\section{Broken-bond estimate of vacancy formation and divacancy binding}

In a rigid crystal of the diamond structure whose energy is a sum of equal nearest-neighbour bond energies $E_b$, the formation energy of a vacancy is $2E_b$, which equals the cohesive energy per atom, and two vacancies on adjacent sites are bound by $E_b$. The derivation below counts bonds in the perfect crystal, at the surface site that receives the removed atoms, and around the empty sites. The resulting energies then fix the equilibrium fractions of vacancies and divacancies.

\subsection{Premises and conventions}

The model is defined by four premises.

\begin{description}
\item[(P1) Rigid lattice.] Atoms of one element occupy the sites of a diamond structure with a fixed cubic lattice constant $a$. Each site holds one atom or is empty. Atoms stay on their sites when a neighbour is removed, so the model has no relaxation, no surface reconstruction and no vibration.

\item[(P2) Additive bonds.] Each pair of occupied nearest-neighbour sites contributes the energy $-E_b$, with $E_b>0$, whatever the occupation of the other sites. More distant pairs contribute nothing. The occupation of the sites fixes the energy, so no charge or spin states are distinguished. The zero of energy is that of separated atoms at rest.

\item[(P3) Large crystal at zero pressure.] Energies and enthalpies coincide. Vacancies are made on interior sites, which have four occupied neighbours in the defect-free crystal and are not neighbours of the surface sites where atoms are added.

\item[(P4) Conservation of atoms.] Each atom taken from the interior is attached to a kink on the surface of the same crystal. The formation energy of a defect is the energy after this transfer minus the energy before it.
\end{description}

A pair of nearest-neighbour sites is called a \emph{link}. A link is a \emph{bond} if both of its sites are occupied, and a \emph{dangling bond} if one is occupied and the other is empty. The energy $E_b$ belongs to a whole bond, shared by two atoms. The cohesive energy $E_{\mathrm{coh}}$ is the energy per atom needed to separate a large crystal into free atoms, and is positive. The binding energy of two vacancies is counted positive when the adjacent pair lies lower in energy than the separated pair.

\subsection{Neighbours in the diamond structure}

The diamond structure consists of two face-centred cubic sublattices, A and B. We take the primitive vectors
\begin{equation}
\mathbf a_1=\frac a2(0,1,1),\qquad
\mathbf a_2=\frac a2(1,0,1),\qquad
\mathbf a_3=\frac a2(1,1,0),
\label{eq:bb-primitive}
\end{equation}
and label the cells by integer triples $\mathbf n=(n_1,n_2,n_3)$. Cell $\mathbf n$ contains the site $\mathrm A(\mathbf n)$ at $n_1\mathbf a_1+n_2\mathbf a_2+n_3\mathbf a_3$ and the site $\mathrm B(\mathbf n)$, displaced from it by $\mathbf d_0=(a/4)(1,1,1)$.

In units of $a/4$, a vector between two sites of the same sublattice has even components whose sum is a multiple of 4. The shortest nonzero vectors of this kind, such as $(0,2,2)$, have squared length 8. A vector from an A site to a B site has odd components whose sum leaves the remainder 3 on division by 4. The shortest of these have components $\pm1$ with sum 3 or $-1$, and squared length 3. There are four of them, namely $\mathbf d_0$ and
\begin{equation}
\begin{aligned}
\mathbf d_1&=\mathbf d_0-\mathbf a_1=\tfrac a4(1,-1,-1),\\
\mathbf d_2&=\mathbf d_0-\mathbf a_2=\tfrac a4(-1,1,-1),\\
\mathbf d_3&=\mathbf d_0-\mathbf a_3=\tfrac a4(-1,-1,1).
\end{aligned}
\label{eq:bb-bondvectors}
\end{equation}
Since $3<8$, these four vectors lead to the nearest neighbours of an A site, and their negatives lead to the nearest neighbours of a B site. With $\mathbf e_1=(1,0,0)$, $\mathbf e_2=(0,1,0)$ and $\mathbf e_3=(0,0,1)$ acting on the cell labels, the neighbour lists are
\begin{equation}
\begin{aligned}
\mathrm A(\mathbf n):&\quad \mathrm B(\mathbf n),\ \mathrm B(\mathbf n-\mathbf e_1),\ \mathrm B(\mathbf n-\mathbf e_2),\ \mathrm B(\mathbf n-\mathbf e_3),\\
\mathrm B(\mathbf n):&\quad \mathrm A(\mathbf n),\ \mathrm A(\mathbf n+\mathbf e_1),\ \mathrm A(\mathbf n+\mathbf e_2),\ \mathrm A(\mathbf n+\mathbf e_3).
\end{aligned}
\label{eq:bb-neighbours}
\end{equation}
Every site therefore belongs to four links, and every link joins an A site to a B site. The infinite lattice has four links per cell of two sites, that is, two links per site.

\subsection{Bond count and cohesive energy}

Let $s_i=1$ if site $i$ is occupied and $s_i=0$ if it is empty. By (P1) and (P2) the energy of any finite arrangement of atoms is
\begin{equation}
E=-E_b\sum_{\langle ij\rangle}s_is_j=-E_bN_b ,
\label{eq:bb-energy}
\end{equation}
where the sum takes each link once and $N_b$ is the number of bonds.

Suppose that the arrangement has $N$ atoms and $N_d$ dangling bonds. Listing the four links of every atom gives $4N$ entries. A bond appears twice in this list, once for each of its atoms, and a dangling bond appears once. Hence
\begin{equation}
4N=2N_b+N_d .
\label{eq:bb-count}
\end{equation}
Eliminating $N_b$ from Eq.~\eqref{eq:bb-energy} gives
\begin{equation}
E=-2E_bN+\tfrac12E_bN_d .
\label{eq:bb-split}
\end{equation}
The first term depends on the number of atoms and not on their arrangement. The second assigns the energy $E_b/2$ to each dangling bond, whether it lies on the outer surface or faces an empty site in the interior. The factor $1/2$ arises because cutting one bond, at the cost $E_b$, leaves two dangling bonds.

To pass to a large crystal, fill the block of $L^3$ cells with $1\le n_1,n_2,n_3\le L$, which holds $N=2L^3$ atoms. By Eq.~\eqref{eq:bb-neighbours} there is one bond inside each cell, and one bond between each two cells that follow one another along $\mathbf a_1$, $\mathbf a_2$ or $\mathbf a_3$. Each of these three directions has $L^2(L-1)$ such pairs of cells, so
\begin{equation}
N_b=L^3+3L^2(L-1)=4L^3-3L^2,\qquad N_d=6L^2 ,
\label{eq:bb-block}
\end{equation}
where $N_d$ follows from Eq.~\eqref{eq:bb-count}. The energy per atom needed to take the block apart is $-E/N=E_bN_b/N$, and its limit is
\begin{equation}
E_{\mathrm{coh}}=\lim_{L\to\infty}\left(2-\frac{3}{2L}\right)E_b=2E_b .
\label{eq:bb-cohesive}
\end{equation}
By Eq.~\eqref{eq:bb-split} the same limit is reached for any sequence of shapes in which $N_d/N$ tends to zero. The single energy parameter of the model is thus fixed by the cohesive energy, $E_b=E_{\mathrm{coh}}/2$.

\subsection{The kink as a reservoir of atoms}

An atom that is attached to the surface with $k$ bonds changes the energy by $-kE_b$. It closes $k$ dangling bonds of the surface and brings $4-k$ of its own, so that
\begin{equation}
\Delta E=-kE_b,\qquad \Delta N_d=4-2k .
\label{eq:bb-attach}
\end{equation}
The energy gained thus depends on the receiving site, which must be specified before a formation energy has a value. A \emph{kink} is a place on the surface at which the addition of one primitive cell of atoms reproduces the original surface, displaced by a lattice vector. The addition can then be repeated, and the crystal grows or shrinks without a change in its number of dangling bonds.

To construct a kink, let $K_m$ be the arrangement in which both sites of cell $\mathbf n$ are occupied if one of the conditions
\begin{equation}
\begin{aligned}
&n_3<0 &&\text{(complete layers)},\\
&n_3=0,\ n_2<0 &&\text{(complete rows of the top layer)},\\
&n_3=n_2=0,\ n_1>m &&\text{(incomplete row)}
\end{aligned}
\label{eq:bb-kink}
\end{equation}
is met, and all other cells are empty. The layers are normal to $\mathbf a_1\times\mathbf a_2=(a^2/4)(1,1,-1)$, so the surface is a $\{111\}$ terrace. The edge of the top layer is a step along $\mathbf a_1$, and the incomplete row ends next to the empty cell $(m,0,0)$. Equation~\eqref{eq:bb-kink} describes the surroundings of this cell on the surface of a large crystal; by (P2), the remote parts of the crystal do not enter the energy of attachment.

First place an atom on $\mathrm A(m,0,0)$. Of its four neighbours in Eq.~\eqref{eq:bb-neighbours}, $\mathrm B(m,0,-1)$ lies in a complete layer and $\mathrm B(m,-1,0)$ in a complete row, while $\mathrm B(m,0,0)$ and $\mathrm B(m-1,0,0)$ are empty. The atom forms two bonds.

Next place an atom on $\mathrm B(m,0,0)$. Its neighbour $\mathrm A(m,0,0)$ has just been filled and $\mathrm A(m+1,0,0)$ belongs to the incomplete row, while $\mathrm A(m,1,0)$ and $\mathrm A(m,0,1)$ are empty. This atom also forms two bonds.

The arrangement is now $K_{m-1}$, which is $K_m$ displaced by $-\mathbf a_1$, so the end of the row is a kink as defined above. Each of the two atoms has $k=2$ and, by Eq.~\eqref{eq:bb-attach}, leaves $N_d$ unchanged. The change of energy per atom added at the kink, which is the chemical potential of the atoms in this static model, is
\begin{equation}
\mu=-2E_b=-E_{\mathrm{coh}} .
\label{eq:bb-mu}
\end{equation}

If the two sites are filled in the opposite order, the B atom forms one bond and the A atom then forms three. The first atom raises $N_d$ by 2 and the second lowers it by 2. The completed cell again brings four bonds for two atoms, so $\mu$, the energy per atom of the repeatable step, is independent of the order. In (P4) we adopt the order A, B, for which Eq.~\eqref{eq:bb-mu} holds atom by atom.

\subsection{Formation energy of a vacancy}

The energy in Eq.~\eqref{eq:bb-energy} is a function of the occupation of the sites, so the transfer in (P4) may be divided into any convenient steps. In the first step an interior atom is taken to rest far from the crystal. By (P3) it had four bonds, and all four are broken. By (P1) and (P2) every other bond keeps its energy, so the step costs
\begin{equation}
E_{\mathrm{rem}}=4E_b .
\label{eq:bb-remove}
\end{equation}
In the second step the free atom is attached to the kink, where it forms two bonds and changes the energy by $\mu$. The sum of the two steps is the formation energy of the vacancy,
\begin{equation}
E_f=E_{\mathrm{rem}}+\mu=4E_b-2E_b=2E_b=E_{\mathrm{coh}} ,
\label{eq:bb-vacancy}
\end{equation}
where the last equality is Eq.~\eqref{eq:bb-cohesive}. The result is the same on the two sublattices, because the sites of both have four neighbours.

Equation~\eqref{eq:bb-split} gives this result without the intermediate free atom. The transfer conserves $N$ and leaves the number of dangling bonds on the outer surface unchanged. In the interior, each of the four atoms around the empty site acquires one dangling bond. The energy therefore rises by $4\times E_b/2=2E_b$. This count also explains the equality with the cohesive energy: separating the whole crystal creates four dangling bonds per atom, and forming a vacancy creates four dangling bonds per empty site.

\subsection{Several vacancies and the divacancy}

Let $\nu$ interior sites be emptied. Put $v_i=1$ on these sites and $v_i=0$ on all others. On each link that was a bond in the defect-free crystal, the product of the occupations becomes
\begin{equation}
s_is_j=(1-v_i)(1-v_j)=1-(v_i+v_j)+v_iv_j .
\label{eq:bb-expand}
\end{equation}
We sum this over all such links. The first term gives the original number of bonds. In the second, each emptied site occurs in four links, so the sum of $v_i+v_j$ is $4\nu$. The third gives the number $\ell$ of links whose two sites are both empty. The number of bonds broken by the removal is therefore
\begin{equation}
-\Delta N_b=4\nu-\ell,\qquad \ell=\sum_{\langle ij\rangle}v_iv_j .
\label{eq:bb-broken}
\end{equation}
The term $-\ell$ corrects for the bonds between two removed atoms, which $4\nu$ counts twice although each is broken once. Attaching the $\nu$ atoms to the kink adds $\nu\mu$, and the formation energy of the whole set is
\begin{equation}
E_f(\nu,\ell)=(4\nu-\ell)E_b+\nu\mu=(2\nu-\ell)E_b .
\label{eq:bb-general}
\end{equation}
For $\nu=1$ and $\ell=0$ this is Eq.~\eqref{eq:bb-vacancy}.

Two vacancies that are not nearest neighbours have $\nu=2$ and $\ell=0$. Eight bonds are broken and four are formed at the kink, so
\begin{equation}
E_f(2,0)=8E_b-4E_b=4E_b=2E_f .
\label{eq:bb-separate}
\end{equation}
This value holds at every separation beyond the nearest-neighbour distance. It includes two vacancies that share a neighbouring atom: that atom loses two bonds, and by (P2) the second costs as much as the first.

A \emph{divacancy} is a pair of vacancies on the two ends of one link, for instance on $\mathrm A(\mathbf n)$ and $\mathrm B(\mathbf n)$. It has $\nu=2$ and $\ell=1$. The bond between the two atoms is broken, together with three further bonds of each, which makes seven. Four bonds are again formed at the kink, so its formation energy is
\begin{equation}
E_{2V}=E_f(2,1)=7E_b-4E_b=3E_b .
\label{eq:bb-divacancy}
\end{equation}
With the sign convention stated above, the binding energy is
\begin{equation}
E_{\mathrm{bind}}=2E_f-E_{2V}=4E_b-3E_b=E_b=\tfrac12E_{\mathrm{coh}} .
\label{eq:bb-binding}
\end{equation}
It is positive, so adjacent vacancies are bound. The term $2\mu$ of Eq.~\eqref{eq:bb-general} occurs in both $E_f(2,0)$ and $E_f(2,1)$ and cancels in their difference. The binding energy is thus independent of the reservoir that takes up the atoms, whereas each formation energy depends on it.

The count of dangling bonds agrees with Eq.~\eqref{eq:bb-binding}. Two separate vacancies have eight dangling bonds and a divacancy has six, so bringing the vacancies together removes two and releases $2\times E_b/2=E_b$. Equivalently, an atom next to an existing vacancy has three bonds left, and moving it to the kink costs
\begin{equation}
E_{2V}-E_f=3E_b-2E_b=E_b ,
\label{eq:bb-second}
\end{equation}
which is half the cost of the first vacancy. Under (P1)--(P4) the three defect energies therefore stand in the ratio
\begin{equation}
E_{\mathrm{bind}}:E_f:E_{2V}=1:2:3 ,
\label{eq:bb-ratio}
\end{equation}
whatever the values of $E_b$ and $a$.

\subsection{Equilibrium fractions}

To obtain concentrations at a temperature $T$ we add one premise.

\begin{description}
\item[(P5) Dilute ideal mixture.] The defects admitted are single vacancies and divacancies. They are in equilibrium with the kink and are so dilute that they are counted as placed independently of one another. Their entropy is that of their placement.
\end{description}

Consider an interior region of $N_s$ sites with $N_1$ single vacancies and $N_2$ divacancies, all three numbers being large. A single vacancy has $N_s$ possible positions. A divacancy occupies a link and so has $2N_s$ positions, made up of $N_s/2$ for each of the four directions $\mathbf d_0,\dots,\mathbf d_3$. Defects of one kind are indistinguishable, so by (P5) the number of arrangements is
\begin{equation}
W=\frac{N_s^{N_1}}{N_1!}\,\frac{(2N_s)^{N_2}}{N_2!} .
\label{eq:bb-ways}
\end{equation}
The free energy relative to the defect-free crystal is $F=N_1E_f+N_2E_{2V}-k_BT\ln W$, where $k_B$ is the Boltzmann constant. Introduce the numbers of defects per site, $x_1=N_1/N_s$ and $x_2=N_2/N_s$. Stirling's formula for large $M$, $\ln M!\simeq M\ln M-M$, then gives
\begin{equation}
\frac{F}{N_s}=x_1E_f+x_2E_{2V}
+k_BT\left[x_1(\ln x_1-1)+x_2\left(\ln\frac{x_2}{2}-1\right)\right].
\label{eq:bb-free}
\end{equation}
The kink supplies or accepts any number of atoms, so $x_1$ and $x_2$ vary independently. Setting the two derivatives to zero yields
\begin{equation}
E_f+k_BT\ln x_1=0,\qquad E_{2V}+k_BT\ln\frac{x_2}{2}=0 .
\label{eq:bb-stationary}
\end{equation}
The second derivatives $k_BT/x_1$ and $k_BT/x_2$ are positive and the mixed derivative vanishes, so the stationary point is the minimum. With Eqs.~\eqref{eq:bb-vacancy} and \eqref{eq:bb-divacancy},
\begin{equation}
x_1=\exp\left(-\frac{2E_b}{k_BT}\right),\qquad
x_2=2\exp\left(-\frac{3E_b}{k_BT}\right).
\label{eq:bb-fractions}
\end{equation}
These fractions are small, as (P5) requires, when $k_BT\ll E_b$. Two combinations of them are
\begin{equation}
\frac{x_2}{2x_1^2}=\exp\left(\frac{E_{\mathrm{bind}}}{k_BT}\right),\qquad
\frac{2x_2}{x_1}=4\exp\left(-\frac{E_b}{k_BT}\right).
\label{eq:bb-massaction}
\end{equation}
The first is the law of mass action for pairing. Vacancies placed at random would give $2x_1^2$ adjacent pairs per site, since there are two links per site, and binding multiplies this number by the Boltzmann factor of $E_{\mathrm{bind}}$. The second is the number of vacancies held in pairs divided by the number of single vacancies. It falls on cooling in spite of the binding, because the second vacancy of a pair still costs the positive energy of Eq.~\eqref{eq:bb-second}.

The plot below shows $x_1$, $x_2$ and the random-pair value $2x_1^2$ on a logarithmic scale against $E_b/k_BT$, where they form straight lines with slopes in the ratio $2:3:4$. On cooling, toward the right, the divacancy line lies ever farther above the random value and ever farther below the line of single vacancies. The vertical line marks the example of diamond at $T=1500$~K, which is worked out next.

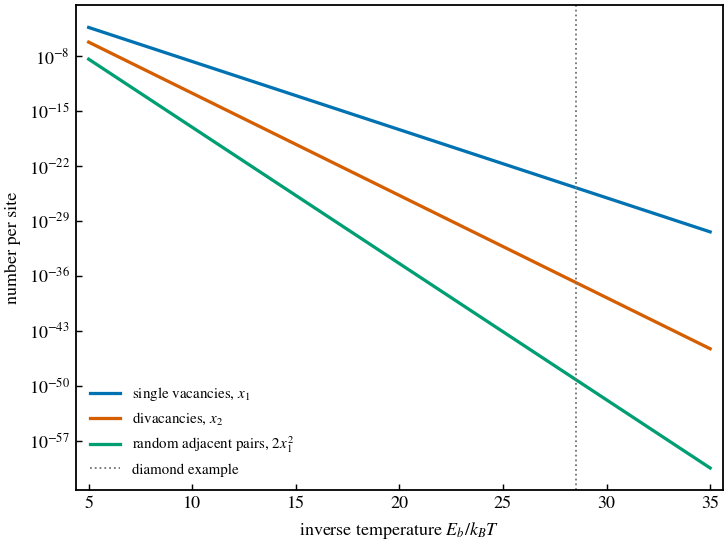

\subsection{Numerical illustration: diamond}

We apply the model to diamond, taking as given a cohesive energy of $7.37$~eV per atom. The values that follow are those of the rigid-bond model with this input. Equation~\eqref{eq:bb-cohesive} fixes the bond energy at $E_b=3.685$~eV, and the bond counts give the following changes of energy.

\begin{center}
\begin{tabular}{lccr}
\hline
Process & Bonds broken & Bonds formed & $\Delta E$ (eV)\\
\hline
Interior atom to free atom & 4 & 0 & $14.740$\\
Free atom to kink & 0 & 2 & $-7.370$\\
Forming one vacancy & 4 & 2 & $7.370$\\
Forming two separate vacancies & 8 & 4 & $14.740$\\
Forming one divacancy & 7 & 4 & $11.055$\\
\hline
\end{tabular}
\end{center}

The vacancy formation energy is the third entry, and the divacancy binding energy is the fourth entry minus the fifth:
\begin{equation}
E_f=7.370\ \mathrm{eV},\qquad
E_{\mathrm{bind}}=3.685\ \mathrm{eV}.
\label{eq:bb-numbers}
\end{equation}
At $T=1500$~K the thermal energy is $k_BT=0.129$~eV, so that $E_b/k_BT=28.5$. Equation~\eqref{eq:bb-fractions} gives $x_1=1.7 \times 10^{-25}$ single vacancies and $x_2=1.4 \times 10^{-37}$ divacancies per site, in keeping with the dilution assumed in (P5). By Eq.~\eqref{eq:bb-massaction}, binding raises the number of adjacent pairs above the random value by a factor of $2.4 \times 10^{12}$, while the ratio of paired to single vacancies in the model crystal is $1.7 \times 10^{-12}$.